WHEN DOES A III-V CRYSTAL STOP GROWING UNDER ITS BEAMS?

Lecturer: An InP crystal at temperature T faces a beam of In atoms and a beam of P₂ molecules. We want the temperature T_max at which arrival and evaporation balance, so that net growth vanishes. Index 1 stands for In and index 2 for P₂. The premises are these: the vapours are ideal, In and P₂ are the sole species that leave, the solid is stoichiometric, and InP is the sole condensed phase.

Student: That last premise sounds convenient. What if liquid indium forms?

Lecturer: Then the premise fails. Problem 6 turns it into a condition we can test.

PROBLEM 1. The equilibrium product

Lecturer: Find the relation between the pressures q₁ and q₂ of In and P₂ vapour in equilibrium with solid InP. Take the standard pressure p° = 10⁵ Pa and treat the chemical potential of the solid as independent of pressure.

Solution

Student: A P₂ molecule carries two phosphorus atoms. Shouldn't its pressure enter squared?

Lecturer: Count what one formula unit releases:

InP(solid) → In(gas) + ½ P₂(gas)

At equilibrium this step costs no free energy, so

μ_InP = μ₁ + ½ μ₂.

For an ideal vapour, μᵢ = μᵢ° + RT ln(qᵢ/p°). Insert this for both species:

RT ln[(q₁/p°)(q₂/p°)^½] = −(μ₁° + ½ μ₂° − μ_InP).

The bracket on the right is the standard free energy of evaporation per mole of InP, ΔH − TΔS. Hence

(q₁/p°)(q₂/p°)^½ = K(T), with K = exp[−(ΔH − TΔS)/(RT)].

Student: And if I write the reaction for two formula units?

Lecturer: Then ΔH and ΔS double, K becomes K², and the left side becomes (q₁/p°)²(q₂/p°). The square root of that equation is the one above. What matters is that ΔH, ΔS and the exponents belong to the same reaction. Ours is written per mole of InP, with ΔH > 0 for evaporation.

PROBLEM 2. Turning a beam into a pressure

Lecturer: Show that a gas at pressure p and temperature T strikes a surface with the flux J = p/√(2πmkT), where m is the molecular mass. Use this to assign a pressure to a beam.

Solution

Lecturer: Let v be the velocity component towards the surface. Its Maxwell distribution is √(m/(2πkT)) exp[−mv²/(2kT)]. The flux is the number density n times the integral of v over the approaching part, v > 0, of this distribution:

J = n ∫₀^∞ v √(m/(2πkT)) exp[−mv²/(2kT)] dv = n √(kT/(2πm)).

With n = p/(kT) this becomes J = p/√(2πmkT).

Student: But a beam comes from an oven with its own temperature. Why would the crystal's T have any business in its pressure?

Lecturer: Because we define the pressure by a comparison. The equivalent pressure of a beam is the pressure of a gas at the crystal temperature T that would deliver the same number of molecules per area and time:

p₁ = J₁ √(2πm₁kT), p₂ = J₂ √(2πm₂kT).

The oven temperature has no separate place here once J₁ and J₂ are given. We add the premise that each arriving molecule sticks and comes to the crystal temperature before it can leave.

Student: So may I insert the pressure that a beam gauge displays?

Lecturer: First convert the reading into a flux through the gauge's calibration for that species. Then convert the flux into p with the formula above. The equilibrium law of Problem 1 needs this p.

Student: The crystal also emits molecules, into vacuum. Which pressure describes those?

Lecturer: Take a surface in equilibrium with vapour at q₁ and q₂. Every arriving molecule sticks, so emission must equal arrival:

D₁ = q₁/√(2πm₁kT), D₂ = q₂/√(2πm₂kT).

Emission is set by the state of the surface. The same surface state therefore emits D₁ and D₂ when the vapour is replaced by beams.

PROBLEM 3. The sign of net growth

Lecturer: Let g be the number of InP units added per area and time. Assume that the surface stays in local equilibrium with the solid, so that q₁ and q₂ obey Problem 1 during growth. Show that the sign of g is the sign of Π − K, where

Π = (p₁/p°)(p₂/p°)^½.

Solution

Student: Isn't it enough to ask whether indium arrives faster than it leaves?

Lecturer: That gives the sign of g once you know D₁, but D₁ depends on the phosphorus through K. Stoichiometry supplies the missing equations. Each added unit takes one In atom and half a P₂ molecule:

J₁ − D₁ = g, J₂ − D₂ = g/2.

The factors that convert flux into pressure are the same for arrival and emission, so

D₁√D₂ / (J₁√J₂) = K/Π.

Write x = g/J₁ and ρ = J₁/J₂. The balance becomes

F(x) = (1 − x)(1 − ρx/2)^½ = K/Π.

Student: One equation, but why should it have one solution?

Lecturer: Both emitted fluxes must be positive, so x lies below the smaller of 1 and 2/ρ. In that range

F′/F = −1/(1 − x) − ρ/[4(1 − ρx/2)] < 0.

F falls steadily from infinity, at large negative x, to zero at the upper end. It therefore takes each positive value once. Since F(0) = 1, we get

Π > K: x > 0, the crystal grows;
Π = K: x = 0, growth stops;
Π < K: x < 0, the crystal loses material.

Student: At the stopping point, could In leave faster than it arrives while P₂ makes up for it?

Lecturer: No. Setting g = 0 in the two balances gives D₁ = J₁ and D₂ = J₂ separately. Hence q₁ = p₁ and q₂ = p₂, and the beam pressures themselves satisfy the equilibrium law. This holds for any ratio of the two beams that respects our premises.

PROBLEM 4. The upper temperature

Lecturer: Solve Π = K for the temperature, with ΔH and ΔS constant over the range used. Then settle what happens when the fluxes, rather than the equivalent pressures, are held fixed.

Solution

Lecturer: Take the logarithm of Π = K:

ln Π = −ΔH/(RT) + ΔS/R.

Move the enthalpy term to the left and solve:

T_max = ΔH / (ΔS − R ln Π) = ΔH / {ΔS − R ln[(p₁/p°)(p₂/p°)^½]}.

The denominator must be positive. Replace In by another group-III element and P₂ by another group-V dimer, and the same steps give the same formula under the same premises.

Student: I object. You defined p₁ and p₂ with √T inside. Your solution for T still has T on the right.

Lecturer: The objection is correct for fixed fluxes. Then p₁ grows as T^½ and p₂^½ as T^¼, so

Π(T) = Π(T₀) (T/T₀)^¾

for any reference temperature T₀. The formula holds with the pressures evaluated at T_max itself, and we can iterate:

Tₙ₊₁ = ΔH / [ΔS − R ln Π(Tₙ)].

Student: What guarantees that this settles down?

Lecturer: Differentiate the right side with respect to Tₙ. At the solution the slope is 3RT_max/(4ΔH). If this is below 1, an iteration started close enough to the solution converges to it.

Student: And why call it an upper temperature? Both K and Π rise with T.

Lecturer: Compare their logarithms:

d/dT (ln K − ln Π) = ΔH/(RT²) − 3/(4T).

This is positive for T < 4ΔH/(3R), the same condition as a slope below 1. If T_max lies in that range, then K < Π at every lower temperature and the crystal grows there. Between T_max and 4ΔH/(3R), K > Π and it shrinks.

PROBLEM 5. InP under In and P₂ beams

Lecturer: The fluxes are J₁ = 5 × 10¹³ cm⁻² s⁻¹ of In atoms and J₂ = 10¹⁶ cm⁻² s⁻¹ of P₂ molecules. The atomic masses are 114.818 amu for In and 30.974 amu for P. For a model of InP we assume ΔH = 400 kJ/mol and ΔS = 220 J/(mol K). Find T_max, and find the net growth rate 10 K below and above it.

Solution

Student: If the enthalpy and entropy are assumed, what does the answer tell me about InP?

Lecturer: It is the upper temperature of the model. Measured ΔH and ΔS would go into the same formulas.

Start at T₀ = 900 K. There the equivalent pressures are

p₁ = 6.10 × 10⁻⁵ Pa, p₂ = 0.00896 Pa,

and ln Π = −29.33. The formula gives successively

T₁ = 862.30 K,
T₂ = 861.81 K,
T₃ = 861.80 K.

A direct numerical solution of ln K = ln Π gives T_max = 861.80 K, and T₃ agrees with it to one part in a million.

Student: What is the slope of the iteration?

Lecturer: 3RT_max/(4ΔH) = 0.0134. It is below 1, so T_max is also an upper temperature in the sense of Problem 4.

At T_max the equivalent pressures are p₁ = 5.97 × 10⁻⁵ Pa and p₂ = 0.00877 Pa. Putting them into the closed formula returns T_max.

Student: Then show me the change of sign. I want to see growth on one side and loss on the other.

Lecturer: Use the balance F(x) = K/Π from Problem 3. At 851.8 K we have K/Π = 0.524 and

x = 0.476.

This is the fraction of the arriving indium that stays in the crystal. At 871.8 K we have K/Π = 1.88 and

x = −0.879.

The negative value means that more indium leaves than arrives. In absolute terms, g = xJ₁ changes from 2.38 × 10¹³ to −4.39 × 10¹³ InP units per cm² and second.

PROBLEM 6. The phosphorus lever and the liquid-indium test

Lecturer: Find how T_max responds to the P₂ flux at fixed In flux. Then test whether pure liquid indium could form. For the liquid, assume an evaporation enthalpy H_v = 235 kJ/mol and an evaporation entropy S_v = 100 J/(mol K) at p°.

Solution

Student: If I want a higher T_max, can I just turn up the phosphorus?

Lecturer: Differentiate ln K = ln Π along the stopping line. A change d ln J₂ adds ½ d ln J₂ to ln Π, so

[ΔH/(RT²) − 3/(4T)] dT = ½ d ln J₂,

and therefore, at T = T_max,

dT_max/d ln J₂ = RT_max² / [2(ΔH − ¾RT_max)].

In our model this is 7.82 K per unit of ln J₂. For a factor of 10 in the P₂ flux, the linear estimate is a rise of 18.0 K. Solving the full equation again gives 880.2 K, a rise of 18.4 K.

Student: And the indium beam?

Lecturer: The fluxes enter Π through J₁√J₂. A factor b in J₁ has the same effect on Π as a factor b² in J₂. That equality concerns the InP balance. Whether InP remains the sole condensed phase is a separate question.

Student: Good, back to my first objection. When do droplets form?

Lecturer: The saturation pressure of pure liquid indium follows from the argument of Problem 1, applied to In(liquid) → In(gas):

p_s(T) = p° exp[−(H_v − TS_v)/(RT)].

The liquid can't persist if the surface indium pressure q₁ lies below p_s. At the stopping point q₁ = p₁, so the condition is

p₁(T_max) < p_s(T_max).

Here p₁ = 5.97 × 10⁻⁵ Pa and p_s = 9.55 × 10⁻⁵ Pa. The condition holds.

Student: You also computed rates away from the stopping point. Does the condition hold there?

Lecturer: Away from it, q₁ = (1 − x)p₁, because D₁ = (1 − x)J₁. At the lower temperature this gives q₁ = 3.11 × 10⁻⁵ Pa against p_s = 6.50 × 10⁻⁵ Pa. At the higher one it gives 1.13 × 10⁻⁴ Pa against 1.39 × 10⁻⁴ Pa. Both pass.

Student: Now let me be difficult. I reduce the original P₂ flux by a factor of 10 and leave the indium alone.

Lecturer: The stopping equation then returns 844.2 K. At that temperature p₁ = 5.91 × 10⁻⁵ Pa, while p_s = 4.81 × 10⁻⁵ Pa. The indium pressure exceeds saturation, so the premise of a sole condensed phase fails. We must reject that temperature as the growth limit, even though it solves Π = K.

Which P₂ fluxes give a stopping temperature that passes the liquid-indium test? The curve shows the solution of Π = K against J₂, with the In flux held at J₁ = 5 × 10¹³ cm⁻² s⁻¹ and the model's enthalpies and entropies unchanged; the horizontal line marks the temperature at which p₁ = p_s. The test is passed where the curve lies above this line, as it does at the original P₂ flux, and it fails to the left of the crossing.

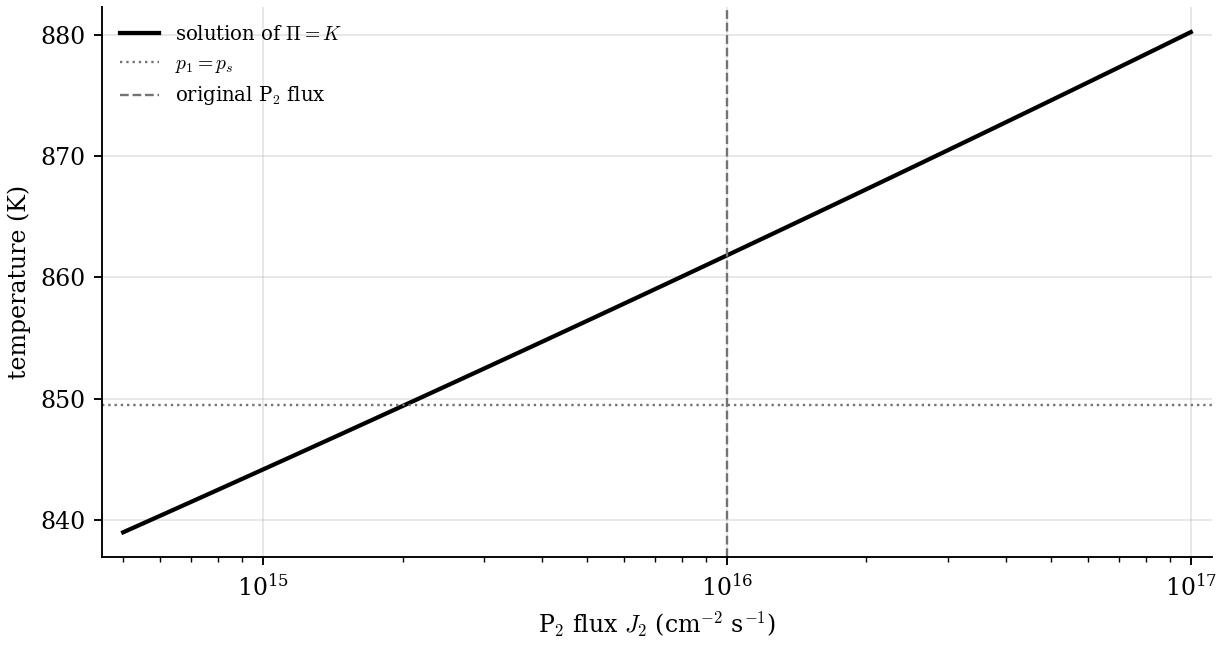

Student: So the formula needs two checks: pressures taken at T_max, and no liquid indium there.

Lecturer: Yes, together with the premises on sticking, vapour species and local equilibrium. For the original beams, the model passes both checks and its upper temperature is

T_max = ΔH / {ΔS − R ln[(p₁/p°)(p₂/p°)^½]} = 861.8 K.